# Reading the decay length of gap states from a screening profile

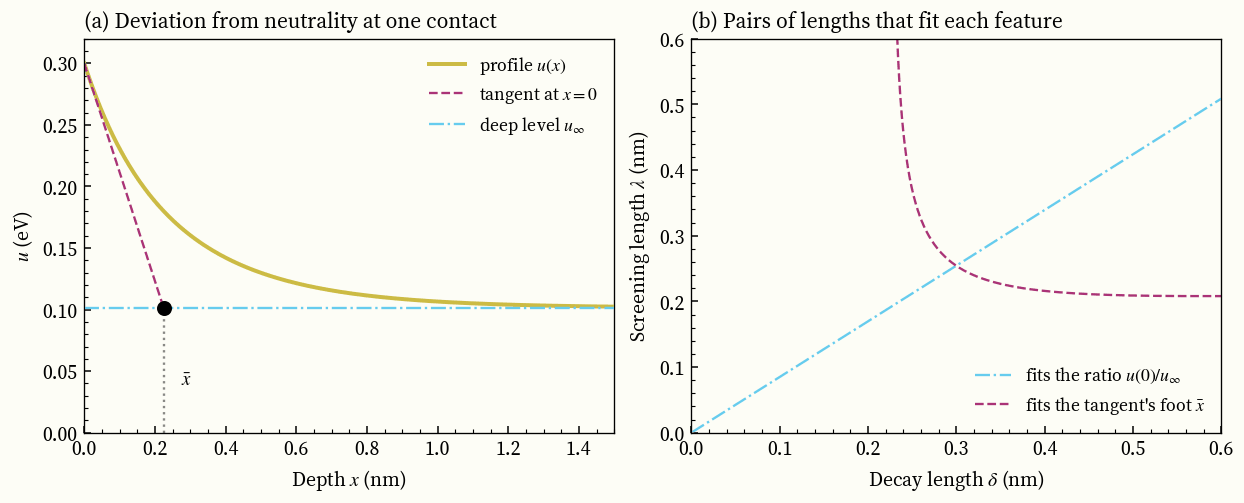

Where a metal touches a semiconductor, its electron states continue inwards as decaying tails at energies in the band gap. Let their density per volume and energy be $D_0e^{-x/\delta}$ at depth $x$. How can $\delta$ be recovered from the way these states screen the contact?

Panel (a) shows a profile calculated for a model contact with parameters roughly suited to silicon. The quantity $u$ is the Fermi level minus the energy up to which the gap states must be filled to be neutral. The electrostatic potential fixes how $u$ changes with depth; the position of the neutral level relative to the Fermi level, known here, fixes its zero. If the states respond locally, and the permittivity $\varepsilon$ is uniform, Poisson's equation reads

$$u''=\frac{u}{\lambda^2}\,e^{-x/\delta},\qquad \lambda^2=\frac{\varepsilon}{e^2D_0}.$$

Two lengths are therefore hidden in the curve, and two features are needed to find them.

**The levels.** With no field deep inside, the solution gives $u(0)/u_\infty=I_0(2\delta/\lambda)$, where $I_0$ is a modified Bessel function. The yellow curve starts at 0.30 eV and levels off near 0.10 eV. A ratio of 3 requires $2\delta/\lambda\approx2.4$, so $\delta/\lambda\approx1.2$. Stretching both lengths equally leaves this ratio unchanged, which is why the blue line in panel (b) passes through the origin. The levels supply no scale.

**The tangent.** The scale comes from the black dot. Since the charge density is proportional to $u''$, the mean depth of the charge is

$$\bar{x}=\frac{\int_0^\infty x\,u''\,dx}{\int_0^\infty u''\,dx}=\frac{u(0)-u_\infty}{-u'(0)}.$$

This is exactly the depth at which the initial tangent reaches the deep level. A straight edge laid on the profile locates the centre of the charge.

That centre is not yet $\delta$. The charge follows the product of state density and $u$, and $u$ is largest beside the metal, so the charge sits shallower than the states that hold it. The magenta curve shows by how much. On its steep left branch, screening is weak, $u$ hardly varies across the layer, and $\delta$ approaches $\bar{x}$. On the flat right branch, screening is stronger: between $\delta=0.4$ and 0.6 nm, $\lambda$ changes by only about 0.01 nm. There the tangent reveals the screening length and says almost nothing about how far the states extend.

The crossing satisfies both conditions. Read $\delta$ straight below it and compare it with the depth of the black dot: the states reach distinctly further than their charge suggests. The height of the crossing gives the density at the interface as well. For a relative permittivity of 11.7,

$$D_0\approx\frac{6.5\times10^{20}}{(\lambda/\mathrm{nm})^2}\ \mathrm{eV^{-1}\,cm^{-3}},$$

which should come out near $10^{22}\ \mathrm{eV^{-1}\,cm^{-3}}$.